# Phonon lifetimes from an MD trajectory: which width, which factor of 2, and are eigenvectors needed?

**Question.** I have a molecular-dynamics trajectory of Stillinger–Weber silicon at 300 K and the harmonic eigenvectors. I project the velocities on the normal modes and Fourier transform them.

- Why should each mode give a Lorentzian, and where is it centred?
- Is the phonon lifetime $1/\Gamma$ or $1/(2\Gamma)$, if $\Gamma$ is the half-width?
- Can I leave out the eigenvectors and still get the same spectral energy density?

---

**Answer.** For a weakly damped mode the line is centred at the shifted frequency $\tilde\omega$, its half-width at half maximum is $\Gamma$ in angular frequency, and the energy lifetime is $\tau=1/(2\Gamma)$. Leaving out the eigenvectors gives the sum over all branches at that $\mathbf q$. The derivation follows.

## Premises and conventions

1. The crystal has $N$ primitive cells at $\mathbf R_l$, periodic boundaries and $n$ atoms per cell. Atom $k$ of cell $l$ has mass $M_k$ and displacement $\mathbf u_{lk}(t)$ from its mean position.
2. The nuclei are classical. Averages $\langle\cdot\rangle$ run over canonical initial conditions at temperature $T$.
3. The dynamical matrix, with harmonic force constants $\Phi$ and Cartesian indices $\alpha,\beta$, is
$$D_{k\alpha,k'\beta}(\mathbf q)=\frac{1}{\sqrt{M_kM_{k'}}}\sum_{l'}\Phi_{0k\alpha,\,l'k'\beta}\,e^{i\mathbf q\cdot\mathbf R_{l'}},\qquad \mathbf R_0=0 .$$
It is Hermitian, with eigenvalues $\omega_s^2$ and orthonormal eigenvectors $e_{k\alpha}(\mathbf q,s)$, $s=1,\dots,3n$. I choose $e(-\mathbf q,s)=e^*(\mathbf q,s)$.
4. Anharmonicity acts on each mode as a changed restoring coefficient, a friction and a Gaussian white noise, as written in step 2. The damping obeys $0<\Gamma<\tilde\omega$; "weak" means $\Gamma/\tilde\omega\to0$.

The mode coordinate is
$$Q(\mathbf q,s,t)=\frac{1}{\sqrt N}\sum_{lk}\sqrt{M_k}\;\mathbf e_k^*(\mathbf q,s)\cdot\mathbf u_{lk}(t)\,e^{-i\mathbf q\cdot\mathbf R_l}.$$

## Step 1: the projection isolates one oscillator

In the harmonic crystal, $M_k\ddot u_{lk\alpha}=-\sum_{l'k'\beta}\Phi_{lk\alpha,l'k'\beta}u_{l'k'\beta}$. Insert this in $\ddot Q$ and write $e^{-i\mathbf q\cdot\mathbf R_l}=e^{-i\mathbf q\cdot\mathbf R_{l'}}e^{i\mathbf q\cdot(\mathbf R_{l'}-\mathbf R_l)}$. Since $\Phi$ depends on the cells through $\mathbf R_{l'}-\mathbf R_l$, the sum over $l$ produces $D$:
$$\ddot Q=-\frac1{\sqrt N}\sum_{l'k'\beta}\Big[\sum_{k\alpha}e^*_{k\alpha}D_{k\alpha,k'\beta}\Big]\sqrt{M_{k'}}\,u_{l'k'\beta}\,e^{-i\mathbf q\cdot\mathbf R_{l'}}=-\omega_s^2Q .$$
The bracket equals $\omega_s^2e^*_{k'\beta}$ because $D$ is Hermitian.

The mean square velocity follows from the Maxwell distribution, $\langle\dot u_{lk\alpha}\dot u_{l'k'\beta}\rangle=(k_BT/M_k)\,\delta_{ll'}\delta_{kk'}\delta_{\alpha\beta}$:
$$\langle|\dot Q|^2\rangle=\frac{k_BT}{N}\sum_{lk\alpha}|e_{k\alpha}|^2=k_BT .$$
This used the momentum distribution and no property of the potential, so it also holds in the anharmonic crystal.

## Step 2: add weak damping

By premise 4,
$$\ddot Q+2\Gamma\dot Q+\tilde\omega^2Q=\xi(t),\qquad\langle\xi(t)\xi^*(t')\rangle=B\,\delta(t-t').$$
The frequency shift is $\tilde\omega-\omega_s$. The noise has zero mean. It is real if $\mathbf q$ and $-\mathbf q$ are equivalent, and otherwise complex with $\langle\xi(t)\xi(t')\rangle=0$.

Set $x=\tilde\omega Q$ and $v=\dot Q$, so that
$$\frac{d}{dt}\begin{pmatrix}x\\v\end{pmatrix}=A\begin{pmatrix}x\\v\end{pmatrix}+\begin{pmatrix}0\\\xi\end{pmatrix},\qquad A=\begin{pmatrix}0&\tilde\omega\\-\tilde\omega&-2\Gamma\end{pmatrix}.$$

In the stationary state the second moments are constant:

- $0=\frac{d}{dt}\langle|x|^2\rangle=2\tilde\omega\,\mathrm{Re}\langle xv^*\rangle$.
- $0=\frac{d}{dt}\langle xv^*\rangle=\tilde\omega\big(\langle|v|^2\rangle-\langle|x|^2\rangle\big)-2\Gamma\langle xv^*\rangle$.
- $0=\frac{d}{dt}\langle|v|^2\rangle=-2\tilde\omega\,\mathrm{Re}\langle xv^*\rangle-4\Gamma\langle|v|^2\rangle+B$.

The first two lines give $\langle xv^*\rangle=0$ and $\langle|x|^2\rangle=\langle|v|^2\rangle=k_BT$. The third gives $B=4\Gamma k_BT$. Hence $\tilde\omega^2=k_BT/\langle|Q|^2\rangle$, which ties the shifted frequency to the mean square amplitude.

Noise after time 0 is uncorrelated with the state at time 0. For $t\ge0$ the correlation matrix of $(x,v)$ is therefore $k_BT\,G(t)$ with $G=e^{At}$. Write $A=-\Gamma\,\mathbb 1+K$, where
$$K=\begin{pmatrix}\Gamma&\tilde\omega\\-\tilde\omega&-\Gamma\end{pmatrix},\qquad K^2=-\Omega^2\,\mathbb 1,\qquad\Omega=\sqrt{\tilde\omega^2-\Gamma^2}.$$
The exponential series then sums to
$$G(t)=e^{-\Gamma t}\Big[\cos\Omega t\;\mathbb 1+\frac{\sin\Omega t}{\Omega}K\Big].$$

## Step 3: the velocity spectrum

The lower right element of $G$ gives
$$C(t)=\langle\dot Q(t)\dot Q^*(0)\rangle=k_BT\,e^{-\Gamma|t|}\Big[\cos\Omega t-\frac{\Gamma}{\Omega}\sin\Omega|t|\Big].$$
I define $S(\omega)=\int_{-\infty}^{\infty}C(t)e^{i\omega t}dt$, so that $\int S\,d\omega/2\pi=k_BT$. Since $\int_0^\infty e^{i\omega t}G\,dt=-(A+i\omega)^{-1}$,
$$S(\omega)=2k_BT\,\mathrm{Re}\,\frac{-i\omega}{\tilde\omega^2-\omega^2-2i\Gamma\omega}=\frac{4\Gamma k_BT}{(\omega-\tilde\omega^2/\omega)^2+4\Gamma^2}.$$

The maximum is at $\omega=\tilde\omega$, with height $k_BT/\Gamma$. Half maximum requires $|\omega-\tilde\omega^2/\omega|=2\Gamma$, which for $\omega>0$ has the solutions
$$\omega_\pm=\sqrt{\tilde\omega^2+\Gamma^2}\pm\Gamma .$$
The full width is thus $2\Gamma$ throughout the range of premise 4.

For the line shape, factor $\omega-\tilde\omega^2/\omega=(\omega-\tilde\omega)(\omega+\tilde\omega)/\omega$. At fixed $(\omega-\tilde\omega)/\Gamma$ and $\Gamma/\tilde\omega\to0$, the second factor tends to 2, and
$$\boxed{S(\omega)\to k_BT\,\frac{\Gamma}{(\omega-\tilde\omega)^2+\Gamma^2}}$$
This line carries half of the total weight $k_BT$. Its mirror image at $-\tilde\omega$ carries the other half.

The spectrum relative to its peak height, $\Gamma S(\omega)/(k_BT)$, is plotted against the scaled detuning $(\omega-\tilde\omega)/\Gamma$ for the full result at $\Gamma/\tilde\omega=$ 0.1 and 0.25, together with the Lorentzian limit. Stronger damping lowers the low-frequency flank and raises the high-frequency one, but the maximum stays at $\tilde\omega$ and the full width at half maximum stays $2\Gamma$.

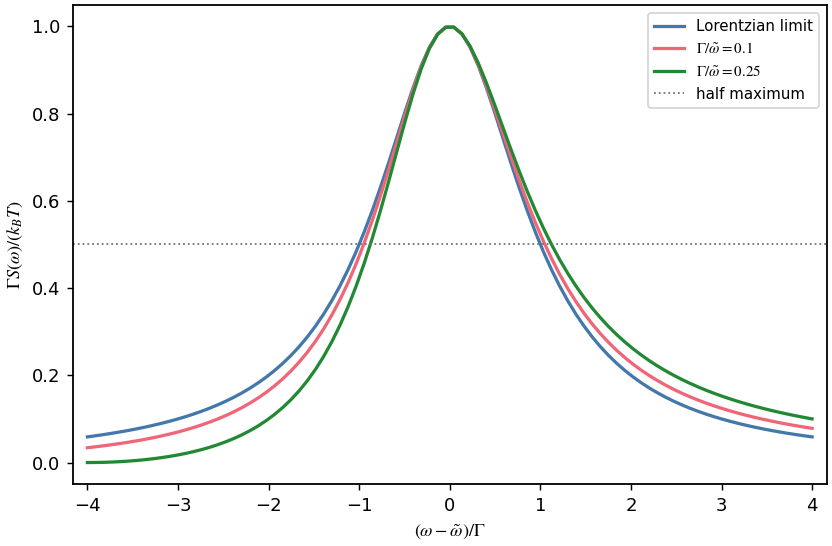

## Step 4: why the lifetime is $1/(2\Gamma)$

Take the mode energy $E=\tfrac12(|v|^2+|x|^2)$ and its fluctuation $\delta E=E-\langle E\rangle$. The variables are Gaussian, so Wick's theorem gives
$$\mathrm{cov}\big(|z_i(t)|^2,|z_j(0)|^2\big)=c\,(k_BT)^2\,G_{ij}(t)^2,\qquad z=(x,v),$$
with $c=1$ for complex and $c=2$ for real modes. The factor $c$ cancels in the normalised correlation:
$$\frac{\langle\delta E(t)\,\delta E(0)\rangle}{\langle\delta E^2\rangle}=\frac12\sum_{ij}G_{ij}^2 .$$
Because $\mathrm{tr}\,K=0$ and $\sum_{ij}K_{ij}^2=2(\tilde\omega^2+\Gamma^2)$, the cross term drops out and
$$\frac{\langle\delta E(t)\,\delta E(0)\rangle}{\langle\delta E^2\rangle}=e^{-2\Gamma t}\Big[1+\frac{2\Gamma^2}{\Omega^2}\sin^2\Omega t\Big].$$
In the weak-damping limit the bracket tends to 1, which leaves $e^{-2\Gamma t}$. Integrating the full expression over time gives
$$\tau=\int_0^\infty\frac{\langle\delta E(t)\,\delta E(0)\rangle}{\langle\delta E^2\rangle}\,dt=\frac1{2\Gamma}\Big(1+\frac{\Gamma^2}{\tilde\omega^2}\Big)\;\to\;\boxed{\tau=\frac{1}{2\Gamma}}$$
The envelope of the velocity correlation decays as $e^{-\Gamma t}$. Energy is quadratic in the amplitude, and this is the source of the 2.

## Step 5: dropping the eigenvectors

For a run of length $\mathcal T$, define the mass-weighted transform
$$W_{k\alpha}(\mathbf q,\omega)=\sqrt{\frac{M_k}{N}}\sum_l\int_0^{\mathcal T}\dot u_{lk\alpha}(t)\,e^{i\omega t-i\mathbf q\cdot\mathbf R_l}\,dt .$$
The transform of $\dot Q(\mathbf q,s,t)$ is $\sum_{k\alpha}e^*_{k\alpha}(\mathbf q,s)W_{k\alpha}$. The $3n$ orthonormal eigenvectors form a unitary matrix, so they are also complete: $\sum_se^*_{k\alpha}(\mathbf q,s)\,e_{k'\beta}(\mathbf q,s)=\delta_{kk'}\delta_{\alpha\beta}$. Therefore
$$\sum_s\Big|\sum_{k\alpha}e^*_{k\alpha}W_{k\alpha}\Big|^2=\sum_{k\alpha,k'\beta}W_{k\alpha}W^*_{k'\beta}\sum_se^*_{k\alpha}e_{k'\beta}=\sum_{k\alpha}|W_{k\alpha}|^2 .$$
Dividing by $\mathcal T$ gives the eigenvector-free spectral energy density:
$$\boxed{\Psi(\mathbf q,\omega)=\frac1{\mathcal T}\sum_{k\alpha}|W_{k\alpha}|^2=\sum_s\frac1{\mathcal T}\Big|\int_0^{\mathcal T}\dot Q(\mathbf q,s,t)\,e^{i\omega t}dt\Big|^2}$$

The identity holds for each single trajectory, at every $\omega$, without premise 4. The sum over $k$ and $\alpha$ must stand outside the modulus.

Averaging connects this with step 3. For each branch
$$\frac1{\mathcal T}\Big\langle\Big|\int_0^{\mathcal T}\dot Q\,e^{i\omega t}dt\Big|^2\Big\rangle=\int_{-\mathcal T}^{\mathcal T}\Big(1-\frac{|t|}{\mathcal T}\Big)C(t)\,e^{i\omega t}dt\;\to\;S(\omega)\quad(\mathcal T\to\infty),$$
since $C$ is absolutely integrable. So $\langle\Psi\rangle\to\sum_sS_s(\omega)$. You obtain the same total, but the branch labels are gone. Where lines overlap, the projection of step 1 separates them.

## Numerical illustration: the zone-centre optical modes

Take Stillinger–Weber silicon at 300 K in a cubic supercell with zero total momentum. At $\mathbf q=0$ the two atoms of the cell have equal masses $M$, and the optical eigenvectors are fixed by symmetry: $\mathbf e_1=-\mathbf e_2=\hat{\mathbf n}/\sqrt2$, with $\hat{\mathbf n}$ along $x$, $y$ or $z$. Hence
$$\dot Q_\alpha=\sqrt{\frac{M}{2N}}\sum_l(\dot u_{l1\alpha}-\dot u_{l2\alpha}).$$
Cubic symmetry gives the three optical modes the same $\tilde\omega$ and $\Gamma$. The acoustic velocities at $\mathbf q=0$ are proportional to the total momentum and vanish.

As assumed readings, not computed from the potential, let the line be centred at 17.5 THz with a full width at half maximum $\delta\nu=$ 0.1 THz, both in ordinary frequency.

1. **Half-width.** From $2\Gamma=2\pi\,\delta\nu$, $\Gamma=\pi\,\delta\nu=$ 0.314 rad/ps. The centre is $\tilde\omega=$ 110 rad/ps.
2. **Lifetime.** $\tau=1/(2\Gamma)=1/(2\pi\,\delta\nu)=$ 1.59 ps. The envelope of the velocity correlation has the decay time $1/\Gamma=$ 3.18 ps.
3. **Finite-damping correction.** The relative correction to $\tau$ from step 4 is $\Gamma^2/\tilde\omega^2=$ 8.2 × 10⁻⁶.
4. **Peak heights.** One projected mode peaks at $k_BT/\Gamma=$ 82.3 meV ps. The eigenvector-free density contains three equal lines and peaks at $3k_BT/\Gamma=$ 247 meV ps.

Both spectra have the same width here, so both return $\tau=$ 1.59 ps for this model line.